Take a filled 2p shell around a bare nucleus of charge $Z=6$, with hydrogen-like orbitals and no repulsion between electrons. Distant charges now add an energy $\lambda r^2P_2(\cos\theta)$ to each electron, where $P_2=(3\cos^2\theta-1)/2$. For $\lambda>0$ this raises the energy along $z$ and lowers it around the equator. How does the shell change the electric field gradient $V_{zz}$ at the nucleus?

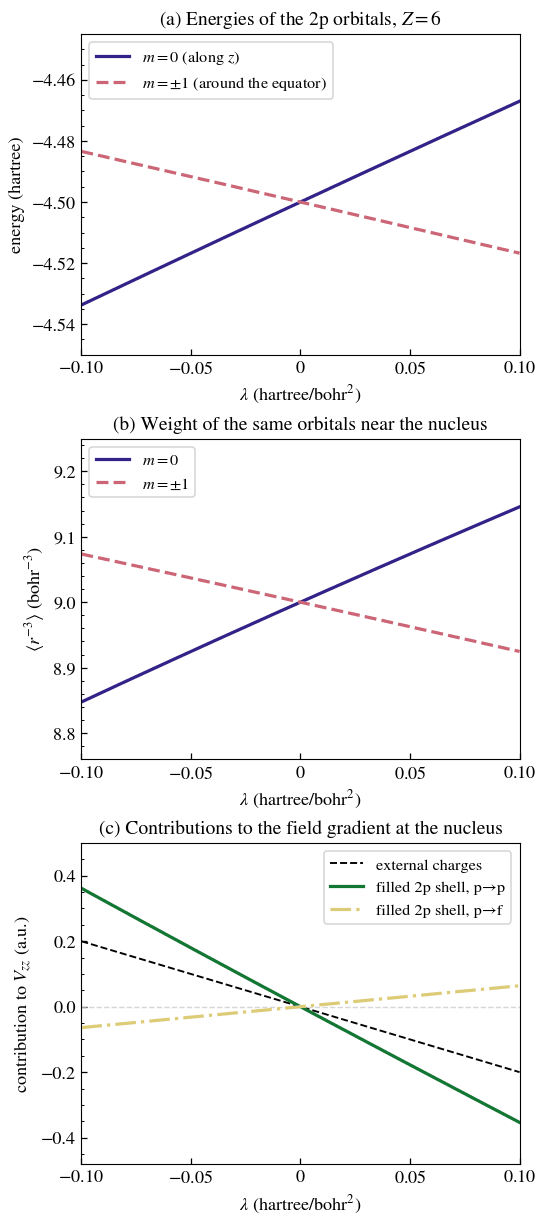

**Angles set the slopes.** In panels (a) and (b) the orbitals keep their p shape and only their radial part may adjust. Averaging $P_2$ over that shape gives $+\tfrac25$ for $m=0$ and $-\tfrac15$ for $m=\pm1$, so each orbital feels a purely radial potential, $+\tfrac25\lambda r^2$ or $-\tfrac15\lambda r^2$. Hence the opposite slopes in (a), one twice as steep as the other. The solid line climbs by about 0.067 hartree over the full width of 0.2, which measures the orbital's size: $\langle r^2\rangle\approx0.067/(0.4\times0.2)\approx0.8$ bohr².

**The same potential exerts a force.** For $\lambda>0$, $+\tfrac25\lambda r^2$ grows outward and pushes the $m=0$ electrons inward. Their energy rises while they contract, so the solid line climbs in (b) as well. The $m=\pm1$ orbitals are drawn outward and lose weight near the nucleus.

**The nucleus sees a difference.** An electron at $(r,\theta)$ contributes $-2P_2/r^3$ to $V_{zz}$. With two electrons in $m=0$ and four in $m=\pm1$, the shell gives

$$V_{zz}^{\rm p\to p}=-1.6\left(\langle r^{-3}\rangle_{0}-\langle r^{-3}\rangle_{\pm1}\right).$$

At the crossing in (b), the two groups contribute $\mp1.6\times9=\mp14.4$ a.u. and cancel exactly. Away from it, the cancellation fails slightly. Measure the vertical gap between the curves at the right edge of (b), multiply by $-1.6$, and you have the end point of the green line in (c). Each curve in (b) has moved by less than 2%, yet the green line lies beyond the black one, the gradient of the external charges themselves. The imbalance is a small fraction of 14.4, but the external gradient is smaller still.

The signs agree too: electrons gathered close to the nucleus along $z$ make $V_{zz}$ more negative, as the external charges do at $\lambda>0$. This is antishielding.

**Letting the shape change.** The field also mixes f character into the p orbitals, shown in (c) to first order in $\lambda$. This turns density away from the raised directions, towards the equator for $\lambda>0$, and the yellow line therefore opposes the black one. It is too shallow to undo the radial effect. At the right edge the sum is about $-0.20-0.35+0.06=-0.49$ a.u., so with this shell in place the nucleus feels nearly two and a half times the gradient applied from outside.